# Worked problem: focal shift of a depth-sensor microlens

## Problem

A circular microlens of diameter $2a$ = 7 µm on a depth-sensor pixel has its geometric focus $f$ = 6 µm behind it. A plane wave of vacuum wavelength $\lambda$ = 940 nm lights it uniformly at normal incidence.

Use the scalar paraxial model: a thin lens with a quadratic phase, no transmission outside its rim, and behind it a homogeneous, lossless medium of assumed index $n$ = 1.5.

1. Find the axial intensity relative to the incident intensity.
2. Locate its maximum.
3. Derive the shift for large Fresnel number $N_F=na^2/(\lambda f)$ and compare.
4. Which focal length maximises the axial intensity at a fixed depth?

## Solution

**1. Axial intensity.** Take the time factor $e^{-i\omega t}$, $k=2\pi n/\lambda$, and depth $z>0$ measured from the lens. At radius $\rho\le a$ the field leaving the lens is $U_0e^{-ik\rho^2/2f}$. The Fresnel integral on the axis is

$$U(z)=\frac{kU_0e^{ikz}}{iz}\int_0^a \exp\left[\frac{ik\rho^2}{2}\left(\frac1z-\frac1f\right)\right]\rho\,d\rho .$$

Define

$$b=\frac{\pi N_F}{2},\qquad x=b\left(\frac fz-1\right),$$

so that $x>0$ lies before the focus. The phase in the integrand is $2x\rho^2/a^2$, and the integral equals $(a^2/2)\,e^{ix}\sin x/x$. Since $ka^2/(2z)=2(b+x)$,

$$G=\left|\frac{U}{U_0}\right|^2=4(b+x)^2\,\frac{\sin^2x}{x^2}.$$

With the data,

$$N_F=\frac{1.5\times(3.50\ \text{µm})^2}{0.940\ \text{µm}\times 6\ \text{µm}}=3.26,$$

so $b$ = 5.12. At the geometric focus, $x=0$ and $G=\pi^2N_F^2$ = 104.8.

**2. Maximum.** Behind the focus, $-b<x<0$ gives $G<4b^2$, the value at $x=0$. For $x>\pi/2$, $G\le4(1+b/x)^2$, which is below the value at $x=\pi/2$. The highest maximum therefore lies between $0$ and $\pi/2$. There

$$\frac{dG}{dx}=8b(b+x)\,\frac{\sin x\cos x}{x}\left[\frac1b-\frac{\tan x-x}{x^2}\right],$$

so the maximum $x_m$ satisfies

$$\frac{\tan x_m-x_m}{x_m^2}=\frac1b .$$

The left side has the series $x_m/3+2x_m^3/15+\dots$ with positive coefficients. It rises monotonically from zero to infinity on this interval, so there is one root. From $z=fb/(b+x)$, the shift $\Delta f=z_m-f$ obeys

$$\frac{\Delta f}{f}=-\frac{x_m}{b+x_m}<0 .$$

The maximum lies before the geometric focus. Solving numerically gives $x_m$ = 0.522, and for the model lens

$$z_m=6\ \text{µm}\times\frac{5.118}{5.640}=5.44\ \text{µm}.$$

Thus **$\Delta f$ = −0.556 µm**, or −9.26 % of $f$. The peak has $G$ = 116.1, which is 10.8 % above the value at the focus.

**3. Large Fresnel number.** For $N_F\gg1$ the root is small, and the series gives $x_m\simeq3/b$. To leading order,

$$\boxed{\frac{\Delta f}{f}\simeq-\frac{3}{b^2}=-\frac{12}{\pi^2N_F^2}}$$

At $N_F$ = 3.26 this gives −11.5 %, or −0.687 µm. The limiting formula overstates the magnitude of the shift found in step 2 by 24 %.

**4. Fixed depth.** The factor $b+x=\pi na^2/(2\lambda z)$ does not depend on $f$. At fixed $z$, $a$, $n$ and $\lambda$, changing $f$ acts on $G$ through $\sin^2x/x^2$, which peaks at $x=0$. The axial intensity at a given depth is therefore greatest for **$f=z$**. For a detector plane at 6 µm the given focal length is the optimum, although this lens produces a higher axial intensity at 5.44 µm.

The axial intensity of the given lens touches the envelope $4(b+x)^2=(ka^2/2z)^2$ at the geometric focus, where both equal 104.8. The plot shows the two against depth for $2a$ = 7 µm, $\lambda$ = 940 nm and $n$ = 1.5: the lens keeps $f$ = 6 µm, while the envelope is the greatest $G$ at each depth, reached by choosing $f=z$. Because the envelope falls with depth, the curve of the lens is already falling where they touch, and its peak of 116.1 lies before the focus, at $z_m$ = 5.44 µm, yet below the envelope.

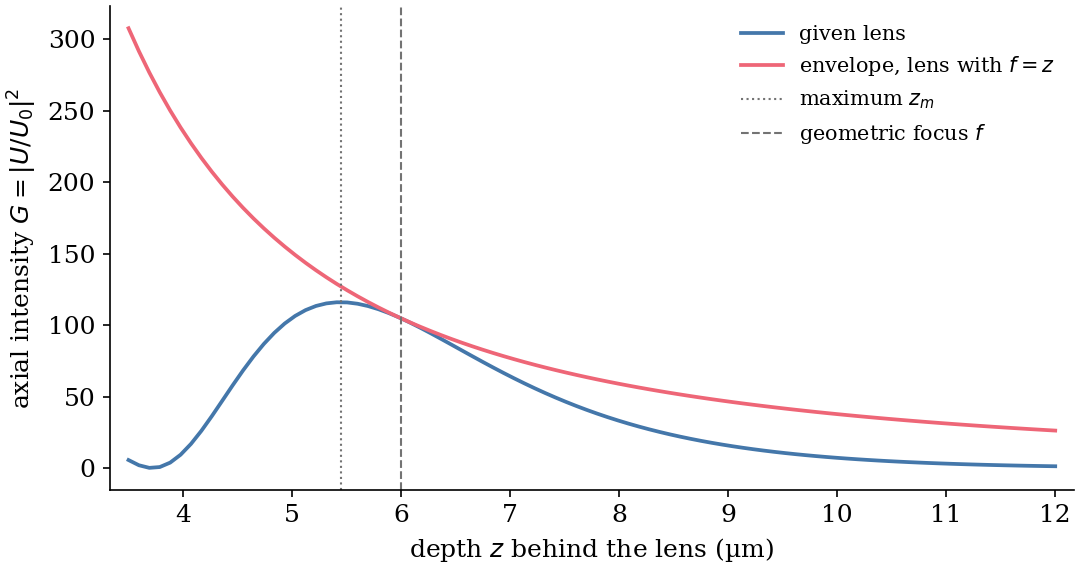

